Detailed balance between the two transmission coefficients

Lecturer: Two solids, side 1 and side 2, meet at a plane. Phonons that reach the plane from side i carry the Bose–Einstein occupation n(ω,T_i) = 1/(exp(ħω/k_BT_i) − 1). Energy is counted from the ground state. Side i has branches j with group speed v_ij and density of states D_ij per volume and per angular frequency ω. Both solids are isotropic. Let u be the cosine of the angle between a phonon's path and the normal, and α_ij(ω,u) the fraction of its incident energy that crosses. The angular integral is Γ_ij = ∫₀¹ α_ij u du.

PROBLEM 1. Find the energy flux E_i(T) that side i at temperature T sends across the plane. Specialise it to Debye branches, ω = c_ij k.

Solution.

Lecturer: In an isotropic solid the directions between u and u + du hold the share 2π du/4π = du/2 of the phonons. They approach the plane at speed v_ij u, and the fraction α_ij crosses. Multiply by the energy density ħω n D_ij dω, then integrate over u from 0 to 1:

E_i(T) = ∫ ħω n(ω,T) M_i(ω) dω, with M_i = ½ Σ_j v_ij D_ij Γ_ij.   (1)

Student: Kinetic theory gives a quarter of density times speed for the flow onto a wall. Why do you have a half?

Lecturer: Put α = 1. Then Γ = ∫₀¹ u du = ½, and M_i becomes ¼ Σ_j v_ij D_ij. Your quarter is my half times the largest value Γ can take.

Student: And for Debye branches?

Lecturer: Count states in a sphere of radius k: D = (k²/2π²) dk/dω = ω²/(2π²c³). With v = c the product vD is ω²/(2π²c²), so

M_i = (ω²/4π²) Σ_j Γ_ij/c_ij².   (2)

One power of c in the density of states cancels against the speed of arrival. Hence the square, not the cube.

PROBLEM 2. The interface is harmonic and does not change in time. Show that zero net flux at equal temperatures, for every temperature, forces M_1(ω) = M_2(ω) at each ω.

Solution.

Lecturer: Harmonic means linear equations of motion, here with constant coefficients. A wave of frequency ω then leaves at frequency ω, so the scattering is elastic. The transmitted fraction does not depend on amplitude, so α does not depend on temperature. The second law gives E_1(T) = E_2(T), that is,

∫ g(ω) n(ω,T) dω = 0, with g = ħω (M_1 − M_2).

Student: That is one integral. Why should g vanish point by point? It could be positive at low frequency and negative at high frequency.

Lecturer: At one temperature it could. Let x = ħω/k_BT₀ and take g proportional to x³(1 − ax), with a = ζ(4)/(4ζ(5)) = 0.261. At temperature T = tT₀ the integral is proportional to

∫₀^∞ x³(1 − ax)/(exp(x/t) − 1) dx = (π⁴/15) t⁴ (1 − t).

It vanishes at t = 1. At t = 2 it equals −104. Your cancellation survives at T₀ and fails at twice T₀.

Student: So one trial function fails. What excludes all the others?

Lecturer: An inversion. Write β = 1/k_BT and expand n in powers of exp(−βħω):

J(β) = ∫ g n dω = Σ_p L(pβ), p = 1, 2, 3, …, with L(b) = ∫ g exp(−bħω) dω.

Now use the Möbius function μ(m). It is 1 for m = 1, (−1)^r if m is a product of r different primes, and 0 if a square larger than 1 divides m. Its sum over the divisors of N is 1 for N = 1 and 0 for larger N. Therefore

Σ_m μ(m) J(mβ) = Σ_N L(Nβ) Σ_{m divides N} μ(m) = L(β).

Student: You reordered a double sum. Are you allowed to?

Lecturer: Yes, if |g| ≤ Kω³ for some constant K. Then |L(pβ)| ≤ 3! K/(pβħ)⁴, and the double sum converges absolutely. Debye branches meet the condition, because Γ ≤ ½ in (2). For other branches I take it as a premise.

Student: Show me the inversion returning something I know.

Lecturer: Use g = x³ in units where ħ = 1 and β = 1. Direct integration gives L(1) = 6, while J(m) = π⁴/(15m⁴). The terms of the Möbius sum up to m = 10 add to 6.0005.

Student: Good. So J = 0 at every temperature makes L = 0 for every argument.

Lecturer: And L is a Laplace transform, which determines a continuous g. So g = 0, and at each ω

Σ_j v_1j D_1j Γ_1j = Σ_j v_2j D_2j Γ_2j.   (3)

For Debye branches, by (2),

Σ_j Γ_1j/c_1j² = Σ_j Γ_2j/c_2j².   (4)

Student: What if side 1 has no modes at some ω?

Lecturer: Then the left side of (3) is zero. Every term on the right is non-negative, so each must vanish too. Side 2 reflects everything at that frequency.

PROBLEM 3. Check (4) in a case where the transmission follows from mechanics. Take shear waves polarised parallel to a bonded plane interface, with side 1 aluminium and side 2 MgO.

Solution.

Student: I have an objection ready. Sound is slower in one of the two solids. From the slow side, waves beyond a critical angle are totally reflected. From the fast side there is no critical angle. Isn't that a valve for heat?

Lecturer: Let us count. I model each crystal as isotropic, with transverse speed c = √(C44/ρ). The compiled C44 is 28.34 GPa for Al (Blaschke) and 157 GPa for MgO (Råsander 2015). The densities are assumed model parameters: 2700 kg/m³ for side 1 and 3600 kg/m³ for side 2. The model speeds are c_1 = 3240 m/s and c_2 = 6600 m/s.

Student: So side 1 is the slow one, and its critical angle has sine c_1/c_2.

Lecturer: Which is 29.4 degrees. Now the transmission. By mirror symmetry in the plane of incidence, this polarisation does not convert into the others. Let the incident, reflected and transmitted amplitudes be 1, r and t. Continuity of displacement gives 1 + r = t. Continuity of shear stress gives Z_1(1 − r) = Z_2 t, with Z_i = ρ_i c_i cos θ_i. Hence

r = (Z_1 − Z_2)/(Z_1 + Z_2) and α = 1 − r² = 4Z_1Z_2/(Z_1 + Z_2)².

Student: That is symmetric under exchange of 1 and 2. But the two angles differ.

Lecturer: They are tied by Snell's law, sin θ_1/c_1 = sin θ_2/c_2. Call this common value s. It is the wavevector along the plane divided by ω. Since u du becomes sin θ cos θ dθ once the limits are ordered,

Γ_i/c_i² = ∫ α sin θ_i cos θ_i dθ_i/c_i² = ∫ α s ds,

where s runs from 0 to 1/c_2, the inverse of the larger speed. For side 1, larger s means total reflection and adds nothing. Both sides have the same integrand and the same limits, so Γ_1/c_1² = Γ_2/c_2².

Student: Then what became of my valve?

Lecturer: It is in Γ, and the number of arrivals compensates it. Integrating over each side's own angles gives Γ_1 = 0.106 and Γ_2 = 0.441. A phonon from the slow side has the smaller angular integral. But at a given ω the slow side delivers more of them, in the ratio c_2²/c_1² = 4.15. The two values of Γ/c² are 1.01 × 10⁻⁸ and 1.01 × 10⁻⁸ s²/m².

The transmitted fraction α of the shear wave is plotted against sin²θ_i for incidence from either side, with the densities fixed at 2700 and 3600 kg/m³ and the speeds at 3240 and 6600 m/s for Al and MgO. The area under each curve is 2Γ_i, because u du becomes half of d(sin²θ_i) once the limits are ordered. The Al curve has the shape of the MgO curve, compressed along the horizontal axis by the factor c_2²/c_1² = 4.15, and beyond the critical angle it is zero.

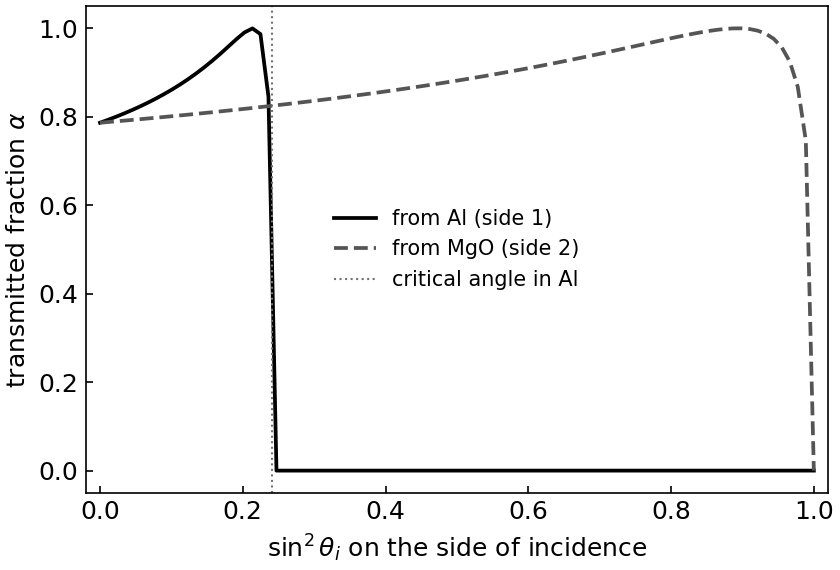

PROBLEM 4. Show that the conductance is the same from either side, and that the interface does not rectify.

Solution.

Lecturer: By (3) there is one function M = M_1 = M_2. Let q(T_a,T_b) be the net flux from side 1 at T_a to side 2 at T_b:

q(T_a,T_b) = ∫ ħω M(ω) [n(ω,T_a) − n(ω,T_b)] dω.   (5)

Warm side 1 slightly above T. The flux per kelvin is ∫ ħω M_1 ∂n/∂T dω. Warm side 2 instead, and M_2 replaces M_1. The two integrals agree, so there is one G(T).

Student: That is for small differences. At large ones the flux is nonlinear in temperature. Doesn't nonlinearity open the door to rectification?

Lecturer: Exchange T_a and T_b in (5). The bracket changes sign and M stays:

q(T_b,T_a) = −q(T_a,T_b).

A rectifier would need two different magnitudes here.

Student: Let me try to break it. Take M proportional to ω² with no cutoff, so q is proportional to T_a⁴ − T_b⁴. Hold side 2 at T. Put side 1 first at T + δ, then at T − δ. The magnitudes differ by a term proportional to 12T²δ² + 2δ⁴. Isn't that a preferred direction?

Lecturer: Your algebra is right, but you compared two different pairs of temperatures. The first pair is T + δ and T, the second T − δ and T. Reverse the first pair properly: side 1 at T and side 2 at T + δ. You get T⁴ − (T + δ)⁴, the negative of the first flux.

Student: Which premise would I have to drop to get a rectifier?

Lecturer: Let M depend on the reservoir temperatures. Suppose M = M_0(ω)(1 + bT_1), where T_1 is the temperature of side 1 and b a positive constant. At equal temperatures the net flux is still zero. Write I for the integral (5) with M_0 in place of M. Then

q(T_a,T_b) + q(T_b,T_a) = (1 + bT_a) I − (1 + bT_b) I = b (T_a − T_b) I.

For T_a different from T_b this is not zero, so that model rectifies. The harmonic premise excludes it, because it makes α independent of temperature.

PROBLEM 5. Apply the result to Al/MgO with diffuse scattering. Find both transmission coefficients, the conductance at 300 K, and the fluxes for reservoirs at 350 K and 300 K in both orientations.

Solution.

Lecturer: Keep the isotropic model and its assumed densities. Add the longitudinal speed √(C11/ρ), with C11 = 106.75 GPa for Al (Blaschke) and 306 GPa for MgO (Råsander 2015). One longitudinal and two transverse branches give

S_i = Σ_j 1/c_ij² = ρ_i (1/C11 + 2/C44).

For Al this is S_1 = 2.16 × 10⁻⁷ s²/m², for MgO S_2 = 5.76 × 10⁻⁸ s²/m².

Student: And the transmission?

Lecturer: Diffuse scattering is the model assumption that a phonon leaving the plane has no memory of its side, branch or angle of arrival. The chance to end up in side 2 is then the same for arrivals from 1, which are transmitted, and arrivals from 2, which are reflected: α_1 = 1 − α_2. Each α_i is independent of branch and angle, so Γ_ij = α_i/2.

Student: One equation, two unknowns.

Lecturer: Detailed balance supplies the second. Equation (4) reads α_1S_1 = α_2S_2, and so

α_1 = S_2/(S_1 + S_2) and α_2 = S_1/(S_1 + S_2).

From Al to MgO the coefficient is 0.211. From MgO to Al it is 0.789.

Student: Why not treat both sides alike and set each coefficient to ½? That also satisfies α_1 = 1 − α_2.

Lecturer: Let us see what it costs. We need the frequency range first. I cut each solid off at its Debye frequency k_BΘ/ħ, with compiled Θ = 428 K for Al (Wikipedia) and 945 K for MgO (Råsander 2015). Above the Al cutoff side 1 has no modes, so by (3) nothing crosses. With Γ_ij = α_i/2, equations (1) and (2) give

E_i(T) = [k_B⁴T⁴/(8π²ħ³)] α_i S_i ∫₀^{Θ/T} x³/(eˣ − 1) dx,

where Θ is the Al value for both sides. Set both coefficients to ½ and both temperatures to 300 K. The net flux from Al to MgO would be 1.37 × 10¹¹ W/m².

Student: Heat running between bodies at the same temperature.

Lecturer: Against the second law. With the balanced coefficients each side sends 7.90 × 10¹⁰ W/m², and the net flux is zero.

Student: Now the conductance. I want it from both sides.

Lecturer: Differentiate E_i with respect to T at fixed cutoff:

G = [k_B⁴T³/(8π²ħ³)] α_i S_i ∫₀^{Θ/T} x⁴/(4 sinh²(x/2)) dx.

With the Al pair α_1, S_1 it is 4.22 × 10⁸ W/(m² K). With the MgO pair α_2, S_2 it is 4.22 × 10⁸ W/(m² K).

Student: And is the balance also true branch by branch? It was for the shear wave.

Lecturer: That wave did not convert. Diffuse scattering mixes branches. Compare Γ_1j/c_1j² with Γ_2j/c_2j². Their ratio is 1.11 for a transverse branch and 0.574 for the longitudinal one. One lies above 1, the other below, and the sums agree.

Student: Last attempt. Put Al at 350 K and MgO at 300 K, then swap.

Lecturer: With Al hot, the flux from Al to MgO is E_1(T_hot) − E_2(T_cold) = 2.14 × 10¹⁰ W/m². With MgO hot, the flux from MgO to Al is E_2(T_hot) − E_1(T_cold) = 2.14 × 10¹⁰ W/m².

Student: The same, although the coefficients differ by a factor of 3.75.

Lecturer: The flux contains α_iS_i, and that product is common to both sides. In this model of Al/MgO, with harmonic scattering between two thermal reservoirs, the unequal coefficients are what makes the conductance equal from either side and the reversed flux equal in size.